# Why do the Seidl maps minimise the repulsion in one dimension, and what is the smallest example?

## Question

The strictly correlated electron (SCE) functional of density functional theory is the smallest mean repulsion compatible with a given density $n$:

$$V_{\rm SCE}[n]=\min_{P\to n}\langle W\rangle_P,\qquad W=\sum_{i<j}w(|x_i-x_j|).\tag{1}$$

Here $P$ runs over the symmetric probability distributions of $N$ positions on a line whose one-electron density is $n$. I have read that the minimum is reached when the position $x$ of one electron fixes all the others through the Seidl maps

$$f_i(x)=N_e^{-1}\big[(N_e(x)+i-1)\bmod N\big],\qquad N_e(x)=\int_{-\infty}^x n(y)\,dy,\tag{2}$$

with $i=1,\dots,N$, so that $f_1(x)=x$.

Why should shifting the cumulant $N_e$ by whole numbers do at least as well as every other distribution? I would like a case small enough to list every configuration. My example is three electrons in a model semiconductor wire, with a Lorentzian density and Coulomb repulsion. What are the maps, the energy and the potential there, and what do they become for two electrons?

## Answer

The repulsion can be split into three parts: a one-body term whose mean is fixed by the density, a constant, and a non-negative remainder that vanishes on the Seidl configurations. For three electrons on six sites this split fits into a table of ten rows. The same split then proves the general statement.

### Conventions

The wire is taken as strictly one-dimensional, and neither kinetic energy nor spin enters (1). Lengths are in units of the half-width $L$ of the Lorentzian and energies in units of $E_L=e^2/(4\pi\varepsilon_0\varepsilon_rL)$, so the Coulomb repulsion is $w(r)=1/r$. For the model wire I assume $L$ = 10 nm and a uniform relative permittivity $\varepsilon_r$ = 12, which give $E_L$ = 12.0 meV. All energies in meV belong to this model.

With $x=\tan\theta$ and $-\pi/2<\theta<\pi/2$, the Lorentzian density is uniform in the angle:

$$n(x)=\frac{N}{\pi}\,\frac1{1+x^2},\qquad n\,dx=\frac N\pi\,d\theta,\qquad N_e=N\left(\frac12+\frac\theta\pi\right).$$

Adding one to the cumulant adds $\pi/N$ to the angle, and the reduction modulo $N$ is taken care of by the period $\pi$ of the tangent. The maps (2) therefore read

$$f_{k+1}(x)=\tan\left(\arctan x+\frac{k\pi}{N}\right),\qquad k=0,\dots,N-1.\tag{3}$$

### Three electrons on six sites

Cut the three-electron density into cells of equal charge, and put the charge of each cell on a site at the cell's midpoint in $\theta$. If one electron is to fix the other two, each site must belong to a single occupied configuration, so the number of sites must be a multiple of three. Three sites allow just one configuration. Six is thus the smallest such number that leaves something to minimise.

Each of the six cells holds half an electron. The sites lie at $\theta=\pm\pi/12,\ \pm\pi/4,\ \pm5\pi/12$, that is, at

$$(y_1,\dots,y_6)=\big(-2-\sqrt3,\ -1,\ -2+\sqrt3,\ 2-\sqrt3,\ 1,\ 2+\sqrt3\big).$$

Two electrons on one site would cost infinite energy, so a configuration is a set $S$ of three different sites. There are twenty such sets. Problem (1) becomes

$$\text{minimise }\sum_SP_SW_S\quad\text{with}\quad P_S\ge0,\qquad\sum_{S\ni j}P_S=\frac12\quad(j=1,\dots,6).$$

Summing the six constraints gives $\sum_SP_S=1$. No map has been assumed: all twenty probabilities are free within these constraints.

The pair energies $w_{jl}=1/|y_j-y_l|$ are unchanged by the reflection $j\to7-j$:

$$\begin{aligned}
w_{12}=w_{56}&=\tfrac{\sqrt3-1}{2}, & w_{13}=w_{46}&=\tfrac{\sqrt3}{6}, & w_{14}=w_{36}&=\tfrac14,\\
w_{15}=w_{26}&=\tfrac{3-\sqrt3}{6}, & w_{23}=w_{45}&=\tfrac{\sqrt3+1}{2}, & w_{24}=w_{35}&=\tfrac{3+\sqrt3}{6},\\
w_{16}&=\tfrac{2-\sqrt3}{2}, & w_{25}&=\tfrac12, & w_{34}&=\tfrac{2+\sqrt3}{2}.
\end{aligned}$$

Now attach a number $u_j$ to each site and write $U_S=\sum_{j\in S}u_j$. The mean of $U_S$ is $\frac12\sum_ju_j$ for every admissible distribution, so subtracting $U_S$ from $W_S$ does not change which distribution is best. Choose

$$(u_1,\dots,u_6)=(0,1,2,2,1,0),$$

for which $\langle U\rangle=3$, and define the remainder $\Delta_S$ by

$$W_S=U_S+\left(\frac{\sqrt3}{6}-2\right)+\Delta_S.\tag{4}$$

The twenty configurations form ten mirror pairs. A label such as 135 lists the occupied sites.

| $S$ and its mirror image | $W_S$ | value of $W_S$ | $U_S$ | $\Delta_S$ | value of $\Delta_S$ |
|---|---|---|---|---|---|
| **135, 246** | $1+\sqrt3/6$ | 1.289 | 3 | $0$ | 0 |
| 124, 356 | $1/4+2\sqrt3/3$ | 1.405 | 3 | $\sqrt3/2-3/4$ | 0.116 |
| 134, 346 | $5/4+2\sqrt3/3$ | 2.405 | 4 | $\sqrt3/2-3/4$ | 0.116 |
| 235, 245 | $3/2+2\sqrt3/3$ | 2.655 | 4 | $(\sqrt3-1)/2$ | 0.366 |
| 136, 146 | $5/4-\sqrt3/3$ | 0.673 | 2 | $5/4-\sqrt3/2$ | 0.384 |
| 145, 236 | $5/4+\sqrt3/3$ | 1.827 | 3 | $1/4+\sqrt3/6$ | 0.539 |
| 123, 456 | $7\sqrt3/6$ | 2.021 | 3 | $\sqrt3-1$ | 0.732 |
| 234, 345 | $2+7\sqrt3/6$ | 4.021 | 5 | $\sqrt3-1$ | 0.732 |
| 125, 256 | $1/2+\sqrt3/3$ | 1.077 | 2 | $1/2+\sqrt3/6$ | 0.789 |
| 126, 156 | $1-\sqrt3/6$ | 0.711 | 1 | $2-\sqrt3/3$ | 1.423 |

The remainder is zero in the first row and positive in the other nine. Averaging (4) gives

$$\langle W\rangle=1+\frac{\sqrt3}{6}+\langle\Delta\rangle\ \ge\ 1+\frac{\sqrt3}{6},$$

with equality precisely when all the weight lies on 135 and 246. The occupations then force $P_{135}=P_{246}=\frac12$. This is the unique minimiser, and its energy is $1+\sqrt3/6$ = 1.2887, or 15.5 meV.

In this state an electron on site 1 implies partners on sites 3 and 5, and an electron on site 2 implies partners on sites 4 and 6. The cycles $1\to3\to5\to1$ and $2\to4\to6\to2$ advance by two sites, which is one unit of charge and an angle of $\pi/3$. **The minimisation has produced the maps (3) for $N=3$.**

The density constraint is what selects this state. The configurations 136 and 146 have the lowest repulsion in the table, but they leave sites 2 and 5 empty. An equal mixture of 124 and 356 has the right occupations and costs 1.4047. Equal weights on all twenty configurations also have the right occupations, and cost $1+7\sqrt3/15$ = 1.8083.

### The potential of the six-site model

Equation (4) says that 135 and 246 are the classical ground states of three electrons in the external potential $-u_j$. Other potentials have the same property. Take the symmetric form $u=(0,p,q,q,p,0)$ and require $W_S-U_S$ to be larger in each of the other rows than in the first. Rows 136 and 235 bound $p$, and rows 125 and 134 bound $q-p$:

$$\frac{\sqrt3}{2}-\frac14<p<\frac{1+\sqrt3}{2},\qquad\frac12-\frac{\sqrt3}{6}<q-p<\frac14+\frac{\sqrt3}{2}.\tag{5}$$

Rows 126 and 234 require $\sqrt3/3<q<1+\sqrt3$, which follows from (5). Rows 123, 124 and 145 have the same $U_S$ as the first row for every $p$ and $q$, so they add no condition. The admissible potentials fill a parallelogram in the $(p,q)$ plane.

### The same split for any number of electrons

Let $N\ge2$, and let $n$ be continuous, bounded and positive on the whole line. Let $w$ be twice continuously differentiable for $r>0$, with $w''\ge0$, and let $w$ and $rw'$ tend to zero as $r\to\infty$. The Coulomb repulsion qualifies, with $w''=2/r^3$.

**Counting pairs in windows.** Integration by parts gives

$$w(r)=\int_r^\infty(\ell-r)\,w''(\ell)\,d\ell.$$

Slide a window $(a,b]$ of length $\ell=b-a$ along the line. For $\ell>r$ it covers two points a distance $r$ apart while $a$ runs through an interval of length $\ell-r$. Hence $w(r)$ is the integral of $w''(b-a)$ over all windows that contain both points. A window containing $m$ electrons contains $m(m-1)/2$ pairs, so

$$W=\iint_{a<b}w''(b-a)\,\frac{m(m-1)}{2}\,da\,db.$$

**Using the density.** The count $m$ depends on the configuration, but its mean is fixed at $\mu=N_e(b)-N_e(a)$. Let $\kappa(a,b)=\lfloor\mu\rfloor$ be the integer part of that mean, and insert the identity

$$\frac{m(m-1)}2=\kappa m-\frac{\kappa(\kappa+1)}2+\frac{(m-\kappa)(m-\kappa-1)}2.$$

The term $\kappa m$ is a sum over single electrons, and the second term does not depend on the configuration. The result is the counterpart of (4):

$$W=\sum_{i=1}^Nv_{\rm SCE}(x_i)+E_0+\Delta,\tag{6}$$

where

$$v_{\rm SCE}(x)=\iint_{a<x\le b}w''(b-a)\,\kappa(a,b)\,da\,db,\tag{7}$$

$$E_0=-\iint_{a<b}w''(b-a)\,\frac{\kappa(\kappa+1)}2\,da\,db,$$

$$\Delta=\iint_{a<b}w''(b-a)\,\frac{(m-\kappa)(m-\kappa-1)}2\,da\,db.$$

A window with $\kappa\ge1$ has a length of at least $1/\max n$ and must meet a fixed bounded interval. Together with $\kappa\le N-1$ and the convergence of $\int^\infty\ell\,w''\,d\ell$, this makes $v_{\rm SCE}$ and $E_0$ finite.

The product of two consecutive integers cannot be negative, and $w''\ge0$. Therefore $\Delta\ge0$, and every distribution with density $n$ obeys

$$\langle W\rangle\ge\int n\,v_{\rm SCE}\,dx+E_0.\tag{8}$$

**Reaching the bound.** Draw $t$ uniformly from $(0,1)$, place electrons at

$$N_e^{-1}(t),\quad N_e^{-1}(t+1),\quad\dots,\quad N_e^{-1}(t+N-1),$$

and label them at random. These are the configurations described by (2). Their cumulant values cover $(0,N)$ uniformly, so their density is $dN_e/dx=n$.

On the cumulant axis the electrons have unit spacing, and a window becomes an interval of length $\mu$. Such an interval contains either $\kappa$ or $\kappa+1$ of the points. The integrand of $\Delta$ thus vanishes for all windows at once, and (8) becomes an equality. The Seidl maps are minimisers, with

$$V_{\rm SCE}[n]=\frac12\int n(x)\sum_{i=2}^Nw\big(|x-f_i(x)|\big)\,dx.\tag{9}$$

The factor $\frac12$ corrects for counting each pair from both ends.

This answers the first question: shifting the cumulant by whole numbers minimises the mean number of pairs in every window simultaneously. On six sites, a window around sites 1 and 2 holds one electron on average. In 135 and 246 it holds one electron each time and no pair. In the mixture of 124 and 356 it holds two electrons half of the time, and that pair costs energy.

**The potential.** Moving $x$ to the right in (7) adds windows that begin at $x$ and removes windows that end there:

$$v_{\rm SCE}'(x)=\int_x^\infty w''(b-x)\,\kappa(x,b)\,db-\int_{-\infty}^xw''(x-a)\,\kappa(a,x)\,da.$$

In each integral $\kappa$ rises by one whenever the free end, moving away from $x$, passes a partner $f_i(x)$. Integrating each step separately gives

$$v_{\rm SCE}'(x)=\sum_{i=2}^Nw'\big(|x-f_i(x)|\big)\,\operatorname{sgn}\big(x-f_i(x)\big).\tag{10}$$

The external potential $-v_{\rm SCE}$ therefore balances the repulsive force on each electron. A window that contains both a distant point $x$ and a whole electron is long, so (7) also fixes the constant: $v_{\rm SCE}\to0$ as $|x|\to\infty$.

Averaging (6) over a distribution with any other $N$-electron density $\tilde n$ gives

$$V_{\rm SCE}[\tilde n]\ge V_{\rm SCE}[n]+\int v_{\rm SCE}\,(\tilde n-n)\,dx.$$

Where the functional derivative of $V_{\rm SCE}$ exists, it thus equals $v_{\rm SCE}$ up to a constant.

### The Lorentzian with three electrons

The addition theorem for the tangent turns (3) into

$$f_2(x)=\frac{x+\sqrt3}{1-\sqrt3\,x},\qquad f_3(x)=\frac{x-\sqrt3}{1+\sqrt3\,x}.$$

Pair energies follow from

$$\frac1{|\tan\alpha-\tan\beta|}=\frac{|\cos\alpha\cos\beta|}{|\sin(\alpha-\beta)|},$$

and the denominator is $\sqrt3/2$ for all three pairs. Label a configuration by the angle of its middle electron, $|\theta|<\pi/6$. The outer electrons sit at $\theta\pm\pi/3$, and all three cosines are positive. The two pairs involving the middle electron contribute $\cos^2\theta$ to the sum of numerators, and the outer pair contributes $\cos^2\theta-\frac34$. Hence

$$W(\theta)=\frac2{\sqrt3}\left(\cos2\theta+\frac14\right).\tag{11}$$

The angle is uniformly distributed, and the mean of $\cos2\theta$ over its range is $3\sqrt3/(2\pi)$. Therefore

$$\boxed{V_{\rm SCE}=\frac3\pi+\frac{\sqrt3}{6}}\qquad(N=3),$$

which is 1.2436, or 14.9 meV.

For the potential, let $\theta=\arctan x$ be the angle of any one electron, and let $\theta_2,\theta_3$ be the angles of its partners, reduced to $(-\pi/2,\pi/2)$. With $dx=d\theta/\cos^2\theta$, equation (10) becomes

$$\frac{dv_{\rm SCE}}{d\theta}=-\frac43\sum_{i=2}^3\operatorname{sgn}(\theta-\theta_i)\cos^2\theta_i.$$

For $|\theta|<\pi/6$ there is one partner on each side, and the right-hand side is $-(2/\sqrt3)\sin2\theta$. For $\theta>\pi/6$ both partners lie to the left, and it is $-\frac43+\frac23\cos2\theta$. Integrate inward from $v_{\rm SCE}=0$ at $\theta=\pi/2$, match at $\theta=\pi/6$, and use the reflection symmetry:

$$v_{\rm SCE}(x)=\begin{cases}\dfrac{4\pi}9+\dfrac{1-x^2}{\sqrt3\,(1+x^2)}, & |x|\le\dfrac1{\sqrt3},\\ \dfrac{2\pi}3-\dfrac43\arctan|x|+\dfrac{2|x|}{3(1+x^2)}, & |x|\ge\dfrac1{\sqrt3}.\end{cases}\tag{12}$$

The maximum is $v_{\rm SCE}(0)$ = 1.9736, and the tail is $2/|x|$, the repulsion from the two electrons left behind.

Summing (12) over the three electrons of a configuration with middle angle $\theta$ gives $8\pi/9+(2/\sqrt3)\cos2\theta$. Subtracting this from (11) leaves

$$W-\sum_iv_{\rm SCE}(x_i)=E_0=\frac{\sqrt3}6-\frac{8\pi}9,$$

or -2.5039, independent of $\theta$ as (6) requires. The two degenerate ground states of the six-site model have become a continuous family.

### The Lorentzian with two electrons

For $n=(2/\pi)/(1+x^2)$ the shift in angle is $\pi/2$, so the single partner is at

$$f(x)=-\frac1x,\qquad|x-f(x)|=\frac{1+x^2}{|x|}.$$

Equation (9) gives

$$\boxed{V_{\rm SCE}=\frac1\pi\int_{-\infty}^\infty\frac{|x|\,dx}{(1+x^2)^2}=\frac1\pi}\qquad(N=2),$$

which is 0.3183, or 3.82 meV. The partner is on the opposite side of the origin, so (10) reads $v_{\rm SCE}'=-\operatorname{sgn}(x)\,x^2/(1+x^2)^2$. Integrating from infinity,

$$\boxed{v_{\rm SCE}(x)=\frac\pi4-\frac12\arctan|x|+\frac{|x|}{2(1+x^2)}}$$

This potential equals $\pi/4$ at the origin and has the tail $1/|x|$. Since $\arctan|x|+\arctan(1/|x|)=\pi/2$, the combination $W-v_{\rm SCE}(x)-v_{\rm SCE}(-1/x)$ has the constant value $E_0=-\pi/4$.

Integrating the force balance (10) has given the two potentials plotted here, for Lorentzian densities of the same half-width $L$. Each has its maximum at the origin, 1.974 for three electrons and $\pi/4$ for two, and falls towards the tail $(N-1)/|x|$, so $-v_{\rm SCE}$ is a well that holds the electrons against their repulsion. For $N=3$ the middle electron stays between the marked positions $x=\pm1/\sqrt3$, where the two branches of (12) join with equal slope.

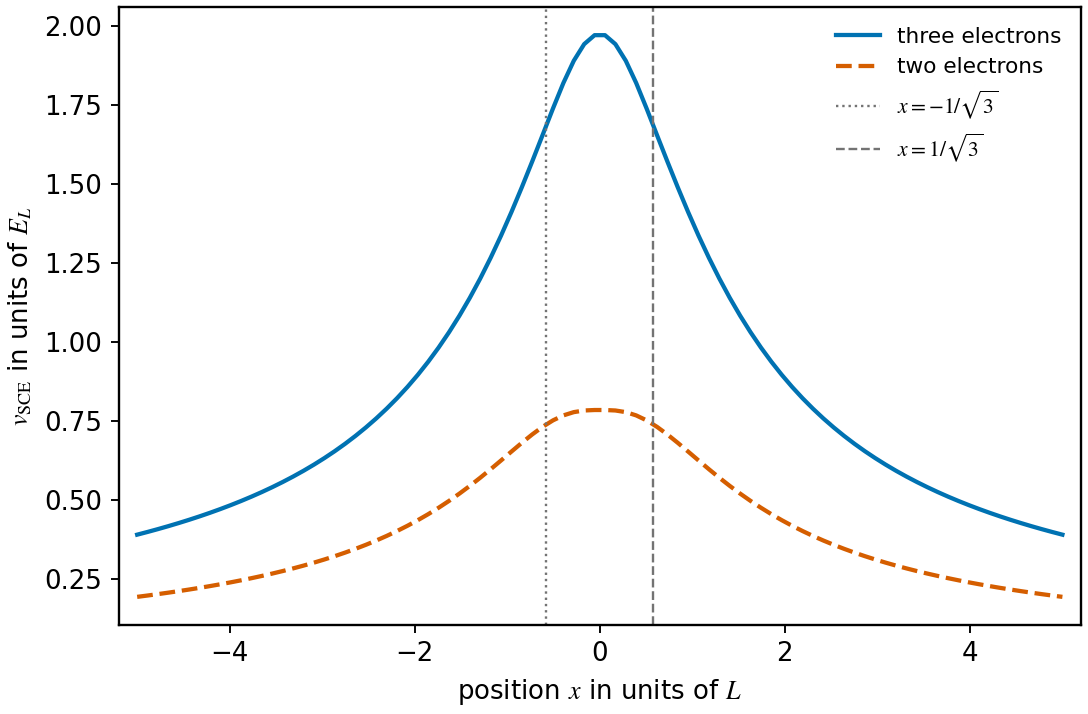

### Six sites against the three-electron continuum

**Maps.** The configurations 135 and 246 are the members $\theta=-\pi/12$ and $\theta=\pi/12$ of the continuous family. At these angles (11) gives $1+\sqrt3/6$, the first row of the table.

**Potential.** On the outer, intermediate and inner sites, (12) takes the values $\pi/9+1/6$, $\pi/3+1/3$ and $4\pi/9+1/2$. Subtracting the outer value gives $p$ = 0.865 and $q-p$ = 0.516. The ranges (5) run from 0.616 to 1.366 for $p$, and from 0.211 to 1.116 for $q-p$. The continuum potential lies inside the parallelogram and so selects the same two ground states. On the lattice the potential is restricted by inequalities, whereas in the continuum the force balance (10) fixes its slope.

**Energy.** Repeat the construction with $3Z$ sites, each holding the charge $1/Z$, where $Z\ge2$ is an integer. A window covering $\nu$ sites has $\kappa=\lfloor\nu/Z\rfloor$, and $\kappa\ge1$ needs at least two sites, so the integrals in (6) remain finite. If every $Z$-th site is occupied, the window holds $\kappa$ or $\kappa+1$ electrons and $\Delta=0$. The equal mixture of these $Z$ configurations is therefore a minimiser.

Their middle angles are $\theta_j=-\pi/6+(j-\frac12)\pi/(3Z)$ with $j=1,\dots,Z$. The geometric series gives $\sum_j\cos2\theta_j=\sin\frac{\pi}{3}\big/\sin\frac{\pi}{3Z}$, and the mean of (11) is

$$V_Z=\frac1{Z\sin\frac{\pi}{3Z}}+\frac{\sqrt3}6=V_{\rm SCE}+\frac{\pi}{18Z^2}+O(Z^{-4}).$$

| $Z$ | sites | $V_Z$ | $V_Z-V_{\rm SCE}$ | $\pi/(18Z^2)$ |
|---|---|---|---|---|
| 2 | 6 | 1.28868 | 0.04507 | 0.04363 |
| 4 | 12 | 1.25460 | 0.01100 | 0.01091 |
| 8 | 24 | 1.24634 | 0.00273 | 0.00273 |
| $\infty$ | continuum | 1.24360 | 0 | 0 |

Because $\sin z<z$ for $z>0$, each $V_Z$ lies above the continuum value. The six-site model has the same maps as the continuum, and its energy is higher by 3.6 percent because it averages (11) over two angles in place of the whole interval.